MEAN DISHING OF TRENCH OXIDE UNDER A GAUSSIAN SPREAD OF CLEARING TIMES

PROBLEM

A wafer carries trenches filled with silicon oxide. The mesas between them are capped with silicon nitride, and oxide covers both. At the start of a polish the oxide surface is flat around each trench and lies at a height h above the nitride surface. Deposition nonuniformity makes h differ from site to site. Over the trench sites of the wafer, h is Gaussian with mean H and standard deviation σ_h.

The model system rests on these premises.

• Until a site clears, its oxide is removed at the rate K, which is the same at all sites. A site clears when the oxide surface reaches the nitride surface.
• The nitride is not removed.
• After clearing, the removal rate of the trench oxide is proportional to the local pressure (Preston's law at fixed speed). This pressure falls linearly with the dishing d. The rate is K at d = 0 and zero at d = d_ss.
• All trenches have the same width and surroundings, so that K and d_ss are common to all sites.

Dishing d is the depth of the trench oxide surface below the nitride surface, counted positive downward. A site that has not cleared has d = 0.

Data:

Mean oxide height, given: H = 500 nm
Standard deviation of the height, given: σ_h = 20 nm
Total polishing time, given: t_p = 230 s
Removal rate, assumed: K = 2.5 nm/s
Steady-state dishing, assumed: d_ss = 50 nm

Find:

(a) the mean m and standard deviation s of the local overpolish time, and the time constant τ of dishing;
(b) the dishing at a site with the mean overpolish time, and the mean dishing from the closed formula for a Gaussian spread;
(c) the mean dishing when uncleared sites are counted with d = 0, and its difference from the closed formula;
(d) the same three quantities for a polish that stops at the mean clearing time.

RESULT

Let t be the local overpolish time, which is the polishing time minus the local clearing time. It is negative at a site that has not cleared. Write Φ(x) for the probability that a standard normal variable is less than x, and set

E = exp[−m/τ + s²/(2τ²)], b = (m − s²/τ)/s.

The dishing at the mean overpolish time, for m ≥ 0, is

d(m) = d_ss [1 − exp(−m/τ)]. (1)

The closed formula for the mean dishing is

D = d_ss (1 − E). (2)

The mean with uncleared sites counted at zero dishing is

M = d_ss [Φ(m/s) − E Φ(−s/τ + m/s)] = d_ss [Φ(m/s) − E Φ(b)]. (3)

For s > 0, D lies below d(m). M lies above D, and for b ≥ 0 the excess is less than d_ss Φ(−b). Formula (2) therefore approximates M when b is much greater than 1, that is, when m − s²/τ is much greater than s. The mean M itself lies below d(m) if, in addition to m ≥ 0 and s > 0,

Φ(−b) ≤ 1 − exp[−s²/(2τ²)]. (4)

Answers:

(a) m = 30 s, s = 8 s, τ = 20 s
(b) d(m) = 38.84 nm, D = 37.91 nm
(c) M = 37.91 nm, M − D = 4.6 × 10⁻⁴ nm
(d) d(0) = 0 nm, D = −4.16 nm, M = 6.34 nm

SOLUTION

Step 1. Overpolish times

A site of height h clears after the time h/K, so its overpolish time is

t = t_p − h/K.

This is a linear function of a Gaussian variable and is therefore Gaussian, with

m = t_p − H/K = 230 s − (500 nm)/(2.5 nm/s) = 230 s − 200 s = 30 s,

s = σ_h/K = (20 nm)/(2.5 nm/s) = 8 s.

Thicker oxide means a shorter overpolish. The minus sign reverses the order of the sites but leaves the standard deviation positive.

The Gaussian is used on the whole axis. The probability that it gives to heights below zero is Φ(−H/σ_h) = 3.1 × 10⁻¹³⁸. As no site dishes by more than d_ss, these heights contribute less than d_ss times this probability to M.

Step 2. Dishing at one site

With the nitride fixed, dishing grows at the removal rate of the trench oxide:

dd/dt = K (1 − d/d_ss), with d = 0 at t = 0.

Set τ = d_ss/K. The equation becomes dd/dt = (d_ss − d)/τ. The remaining distance d_ss − d thus decays exponentially from its initial value d_ss, which gives

d(t) = d_ss [1 − exp(−t/τ)] for t ≥ 0, and d(t) = 0 for t < 0.

The time constant is

τ = (50 nm)/(2.5 nm/s) = 20 s.

At t = m this is formula (1):

d(m) = 50 nm × [1 − exp(−1.50)] = 38.84 nm.

Step 3. The closed formula

The overpolish time has the probability density

g(t) = exp[−(t − m)²/(2s²)] / [s √(2π)].

The closed formula follows when the exponential law is averaged over all t, including t < 0. The average needs the integral of exp(−t/τ) g(t). Completing the square in the exponent gives

−t/τ − (t − m)²/(2s²) = −[t − (m − s²/τ)]²/(2s²) − m/τ + s²/(2τ²).

The first term on the right belongs to a Gaussian density of the same width s, with its mean moved from m to m − s²/τ. The other two terms do not depend on t, and their exponential is E. The shifted density integrates to 1, so the average of exp(−t/τ) is E and the average of the exponential law is D = d_ss (1 − E), which is formula (2).

For the data,

s²/(2τ²) = (8 s)² / [2 (20 s)²] = 0.0800,

E = exp(−1.50 + 0.0800) = 0.2417,

D = 50 nm × (1 − 0.2417) = 37.91 nm.

Step 4. Comparison with the mean overpolish time

Subtracting (2) from (1) gives

d(m) − D = d_ss exp(−m/τ) {exp[s²/(2τ²)] − 1}. (5)

For s > 0 the exponential in the braces exceeds 1, so the difference is positive. Here it is 0.929 nm. The sign follows from the curvature of the exponential law: a site that clears late loses more dishing than a site that clears equally early gains.

If m ≥ s²/(2τ), as for the data, formula (2) can also be read as the dishing of a wafer without spread, polished past clearing for the shorter time

t_e = m − s²/(2τ) = 30 s − (8 s)²/(2 × 20 s) = 28.4 s,

because −t_e/τ equals the exponent of E.

Step 5. Sites that have not cleared

For t < 0 the exponential law gives negative values, whereas the dishing there is zero by convention. The mean dishing is therefore the integral over cleared sites:

M = d_ss ∫ from 0 to ∞ of [1 − exp(−t/τ)] g(t) dt.

The first term integrates to Φ(m/s), the fraction of cleared sites. In the second term the square is completed as in Step 3. The shifted density has mean m − s²/τ, and its weight above t = 0 is Φ(b). This proves formula (3).

For the data,

m/s = (30 s)/(8 s) = 3.75,

b = (30 s − 3.20 s)/(8 s) = 3.35.

The fraction of sites still covered is Φ(−m/s) = 8.8 × 10⁻⁵. Formula (3) gives M = 37.91 nm.

Step 6. Size of the difference and order of the means

The difference between M and D comes from t < 0:

M − D = d_ss ∫ from −∞ to 0 of [exp(−t/τ) − 1] g(t) dt = d_ss [E Φ(−b) − Φ(−m/s)].

The integrand is positive, so M > D. Dropping the negative term on the right gives the upper bound

M − D < d_ss E Φ(−b). (6)

From the definition of b, m = s b + s²/τ. Inserting this into E gives

E = exp[−b s/τ − s²/(2τ²)],

which is less than 1 for b ≥ 0 and s > 0. The excess of M over D is then less than d_ss Φ(−b), as stated.

For the data, M − D = 4.6 × 10⁻⁴ nm, and the bound (6) is 0.0049 nm. Both are smaller than the 0.929 nm by which D lies below d(m).

To compare M with d(m), write (5) with E as a factor:

d(m) − D = d_ss E {1 − exp[−s²/(2τ²)]}.

If the bound (6) does not exceed this quantity, M lies below d(m). Cancelling d_ss E leaves condition (4). For the data its left side is Φ(−b) = 4.0 × 10⁻⁴ and its right side is 0.077. The condition holds, and the mean dishing over the wafer lies below the dishing at the mean overpolish time by

d(m) − M = 0.929 nm.

Step 7. Stopping at the mean clearing time

Let the polish stop at t_p = H/K = 200 s. Then m = 0 s, while s and τ keep their values. A site with the mean overpolish time has just cleared, so d(0) = 0 nm. Formula (2) gives

D = d_ss {1 − exp[s²/(2τ²)]} = −4.16 nm,

a negative value, which cannot be a mean of non-negative dishing. Here b = −s/τ = −0.400, so the premise that b is much greater than 1 is not met.

Formula (3) applies without that premise. With Φ(0) = 1/2 it gives

M = d_ss {1/2 − exp[s²/(2τ²)] Φ(−s/τ)} = 6.34 nm.

Half of the sites have cleared and have begun to dish, while the other half contribute zero. The mean dishing is therefore above the dishing at the mean overpolish time, and the order found in Step 6 is reversed.

How long must the polish last before the closed formula gives the mean dishing? The figure shows d(m), D and M against the polishing time t_p, from the mean clearing time onward, with H = 500 nm, σ_h = 20 nm, K = 2.5 nm/s and d_ss = 50 nm held fixed. D starts below zero and has visibly merged with M by t_p = 220 s, while M starts above d(m) and soon crosses below it.

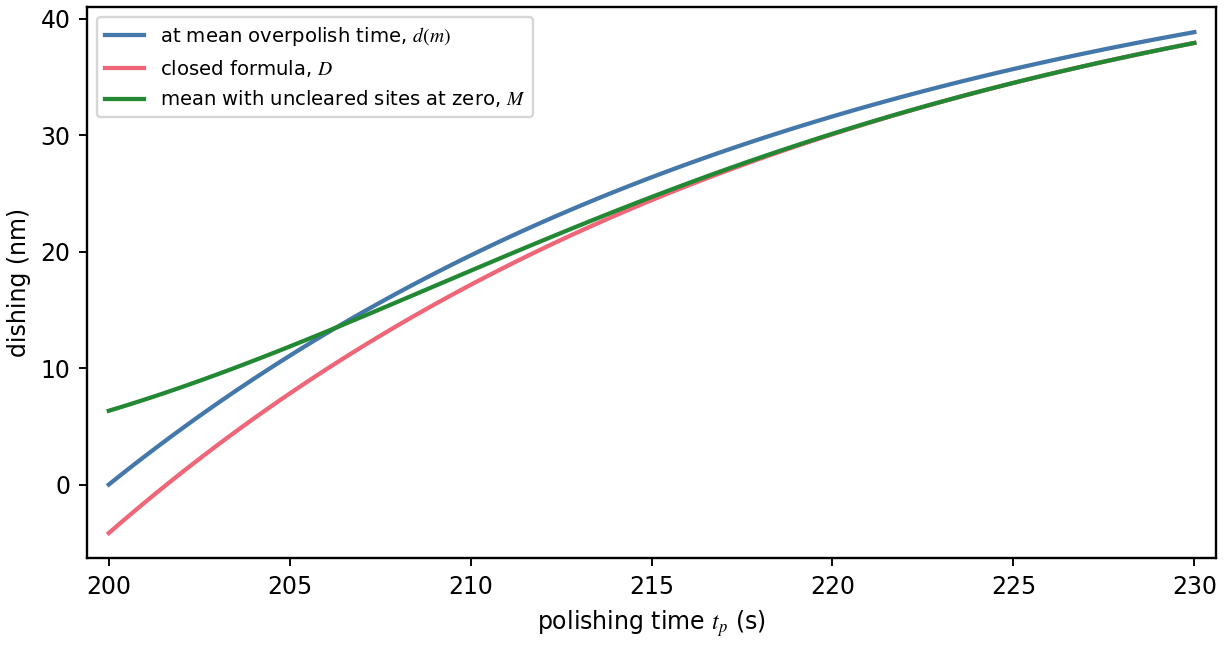

